\section*{The lowest nitrogen pressure for Si$_2$N$_2$O at a silicon--silica contact}

\subsection*{1. The threshold}

Take Si, SiO$_2$, Si$_2$N$_2$O and Si$_3$N$_4$ as pure bulk solids of fixed composition, in equilibrium with ideal O$_2$ and N$_2$ at temperature $T$. These four are the only condensed phases considered, and their Gibbs energies are taken as independent of pressure. Let $G_O$, $G_{ON}$ and $G_N$ be the standard Gibbs energies of formation of SiO$_2$, Si$_2$N$_2$O and Si$_3$N$_4$ per mole of formula units, from solid Si and gases at the standard pressure $p_0$.

\textbf{Predict:} which balanced reaction makes one Si$_2$N$_2$O from both solids at the contact?
\begin{equation}
\tfrac32\,\mathrm{Si}+\tfrac12\,\mathrm{SiO_2}+\mathrm{N_2}\rightleftharpoons\mathrm{Si_2N_2O}
\end{equation}
Its standard Gibbs energy is $G_{ON}-G_O/2$. The solids have unit activity, so equilibrium requires
\begin{equation}
p^*=p_0\exp\!\left(\frac{G_{ON}-\frac12G_O}{RT}\right).
\label{eq:threshold}
\end{equation}
This is the three-solid coexistence pressure. To see whether it is also the minimum, let the oxygen pressure vary.

At the Si--SiO$_2$ contact the oxygen pressure is $p_O^*=p_0\exp(G_O/RT)$. Define
\begin{equation}
X=\frac{p_{\mathrm{O_2}}}{p_O^*},\quad Y=\frac{p_{\mathrm{N_2}}}{p^*},\quad u=\ln X,\quad v=\ln Y.
\end{equation}
The stable solid has the lowest Gibbs energy per Si atom after subtraction of the chemical potentials of its gas atoms. In units of $RT$, relative to Si, these energies are
\begin{equation}
\omega_{Si}=0,\quad \omega_O=-u,\quad \omega_{ON}=-\frac u4-\frac v2,\quad \omega_N=\frac23(\alpha-v),
\end{equation}
\begin{equation}
\alpha=\frac{\frac12G_N-G_{ON}+\frac12G_O}{RT}.
\end{equation}
Requiring $\omega_{ON}$ to be no larger than the other three gives
\begin{equation}
v\ge-\frac u2,\qquad v\ge\frac{3u}2,\qquad v\le\frac{3u}2+4\alpha.
\label{eq:field}
\end{equation}

\textbf{Predict:} how can $u$ be removed from the two lower bounds? Add three quarters of the first to one quarter of the second. The result is $v\ge0$, with equality only at $u=0$, the contact. The third bound admits that point if $\alpha\ge0$. If $\alpha<0$, the second and third bounds contradict each other and Si$_2$N$_2$O has no equilibrium field. Thus $p^*$ is the lowest nitrogen pressure for stable bulk Si$_2$N$_2$O on the condition $\alpha\ge0$.

\subsection*{2. Dimensional analysis}

The quantities $p^*$, $p_0$, $G_{ON}$, $G_O$ and $RT$ contain two independent dimensions, pressure and molar energy. Three groups remain:
\begin{equation}
\frac{p^*}{p_0}=F\!\left(\frac{G_{ON}}{RT},\frac{G_O}{RT}\right).
\end{equation}
Equation~(\ref{eq:threshold}) supplies $F$, which depends on a single combination of its two arguments.

\textbf{Predict:} does $p^*$ change if the standard pressure becomes $\lambda p_0$? Forming Si$_2$N$_2$O consumes $3/2$ mole of gas and forming SiO$_2$ consumes one. Hence $G_{ON}$ falls by $\frac32RT\ln\lambda$ and $G_O$ by $RT\ln\lambda$. The exponent falls by $\ln\lambda$, which cancels the new prefactor, and $p^*$ is unchanged.

\subsection*{3. Numbers at the anneal temperature}

The model contact is held at 900 $^\circ$C, or 1173.15 K, in N$_2$ at 100 kPa, with $p_0=$ 100 kPa. Write each formation energy as $G_i=-H_i+TS_i$, with constant $H_i$ and $S_i$. All six coefficients below are assumed, so the numbers that follow belong to this model.

\begin{center}
\begin{tabular}{lcc}
Solid & $H_i$ (kJ/mol) & $S_i$ (J/(mol K))\\
SiO$_2$ & 900 & 180\\
Si$_2$N$_2$O & 850 & 250\\
Si$_3$N$_4$ & 750 & 330
\end{tabular}
\end{center}

The reaction energy $G_{ON}-G_O/2$ is −212 kJ/mol, which gives $p^*=$ 3.53 × 10⁻⁵ Pa. The stability parameter is $\alpha=$ 3.16, so the condition $\alpha\ge0$ is met.

\subsection*{4. Small and large changes of energy}

Add $\epsilon_{ON}$ to $G_{ON}$ and $\epsilon_O$ to $G_O$ at fixed $T$. This changes $\alpha$ to $\alpha-z$, with $z$ defined below, so Si$_2$N$_2$O keeps an equilibrium field as long as $z\le\alpha$, where $\alpha$ is the value before the change. Under this condition the threshold is multiplied by
\begin{equation}
e^z=1+z+\frac{z^2}2+\cdots,\qquad z=\frac{\epsilon_{ON}-\frac12\epsilon_O}{RT}.
\end{equation}
For $|z|\ll1$ the response is linear, with leading relative correction $z/2$ to the linear term. For $|z|\gg1$, still with $z\le\alpha$, it is exponential. The crossover $|z|=1$ lies at $|\epsilon_{ON}|=RT=$ 9.75 kJ/mol when $G_{ON}$ alone changes.

\textbf{Predict:} where is it when $G_O$ alone changes? The factor $1/2$ doubles it to 19.5 kJ/mol.

\subsection*{5. Low and high temperature}

Set $h=H_{ON}-H_O/2$ and $s=S_{ON}-S_O/2$. Then
\begin{equation}
\ln\frac{p^*}{p_0}=-\frac h{RT}+\frac sR=-\frac h{RT}\left(1-\frac{sT}h\right).
\label{eq:temperature}
\end{equation}
For $T\ll h/s$ the enthalpy term dominates, with relative correction $-sT/h$. At the anneal temperature $sT/h=$ 0.469, so the entropy term must be kept. The two terms cancel at $h/s=$ 2500 K. In the formal limit $T\gg h/R$,
\begin{equation}
p^*=p_0e^{s/R}\left(1-\frac h{RT}+\cdots\right),
\end{equation}
with $h/R=$ 4.81 × 10⁴ K. Both temperatures are scales of the linear energy functions, extended with the same solids as a premise.

\textbf{Predict:} does a small temperature rise raise or lower the threshold? For a change $\delta$ from $T$,
\begin{equation}
\ln\frac{p^*(T+\delta)}{p^*(T)}=\frac\delta\theta\left(1-\frac\delta T+\cdots\right),\qquad\theta=\frac{RT^2}h.
\end{equation}
Since $h>0$, a rise in temperature raises it. The scale $\theta$ is 28.6 K: for $|\delta|\ll\theta$ the relative change in pressure is $\delta/\theta$. The quadratic term in the logarithm reaches magnitude one at $|\delta|=\sqrt{\theta T}=$ 183 K.

Solving equation~(\ref{eq:temperature}) for the temperature at which the threshold equals a chosen nitrogen pressure $p$ gives
\begin{equation}
T_p=\frac h{s-R\ln(p/p_0)}.
\end{equation}
For a residual N$_2$ pressure of 0.001 Pa, $T_p=$ 1280 K. This pressure exceeds $p^*$ at the anneal temperature and falls below the threshold above $T_p$.

\subsection*{6. Low and high oxygen pressure}

The lower edge of the oxynitride field is
\begin{equation}
Y_{\min}=\max\!\left(X^{-1/2},X^{3/2}\right),\qquad X\ge e^{-2\alpha}.
\end{equation}
Below $X=1$ the competitor is Si; above it, SiO$_2$. The crossover is the contact itself. For small $\xi>0$,
\begin{equation}
Y_{\min}(1-\xi)=1+\frac\xi2+\frac{3\xi^2}8+\cdots,\quad
Y_{\min}(1+\xi)=1+\frac{3\xi}2+\frac{3\xi^2}8+\cdots.
\end{equation}
The minimum is therefore a corner, and an oxygen excess raises the required nitrogen pressure three times as steeply as an equal small deficit.

The plot below shows the lower edge of the oxynitride field and its upper edge, where Si$_3$N$_4$ takes over, for the model contact at 900 $^\circ$C. The lower edge has its corner at $p_O^*$ and $p^*$, with Si below it on the left and SiO$_2$ below it on the right. Towards low oxygen pressure the two edges converge and the field closes.

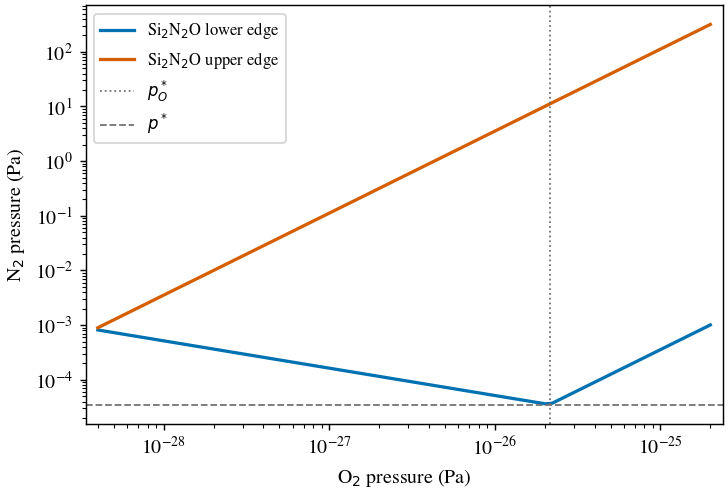

\subsection*{7. Low and high nitrogen pressure}

\textbf{Predict:} does the oxygen window keep widening as nitrogen is added? Let $W$ be the ratio of its upper to its lower oxygen pressure. From (\ref{eq:field}), the upper edge is $u=2v/3$ and the lower edge is the larger of $-2v$ and $2(v-4\alpha)/3$. Therefore, for $Y\ge1$,
\begin{equation}
W=\left[\min(Y,e^\alpha)\right]^{8/3}.
\end{equation}
Just above threshold, with $Y=1+\eta$ and $Y<e^\alpha$,
\begin{equation}
W=1+\frac{8\eta}3+\frac{20\eta^2}9+\cdots.
\end{equation}
Widening stops at $Y=e^\alpha$, where Si$_3$N$_4$ replaces Si at the lower edge. This crossover is at 8.36 × 10⁻⁴ Pa. Beyond it, $W=e^{8\alpha/3}=$ 4620. For small positive $\alpha$ this plateau is $1+8\alpha/3+\cdots$, and the window closes as $\alpha\to0$.

The furnace pressure lies beyond the crossover. There Si$_2$N$_2$O is stable for oxygen pressures from 9.27 × 10⁻²⁴ Pa to 4.28 × 10⁻²⁰ Pa, whereas $p_O^*$ is 2.14 × 10⁻²⁶ Pa. If oxygen is held at $p_O^*$, the stable solid is Si$_3$N$_4$, because $v>4\alpha$ violates the third bound in (\ref{eq:field}). Reaching $p^*$ is thus necessary for stable Si$_2$N$_2$O, while the oxygen pressure decides whether it is stable at a given nitrogen pressure above $p^*$.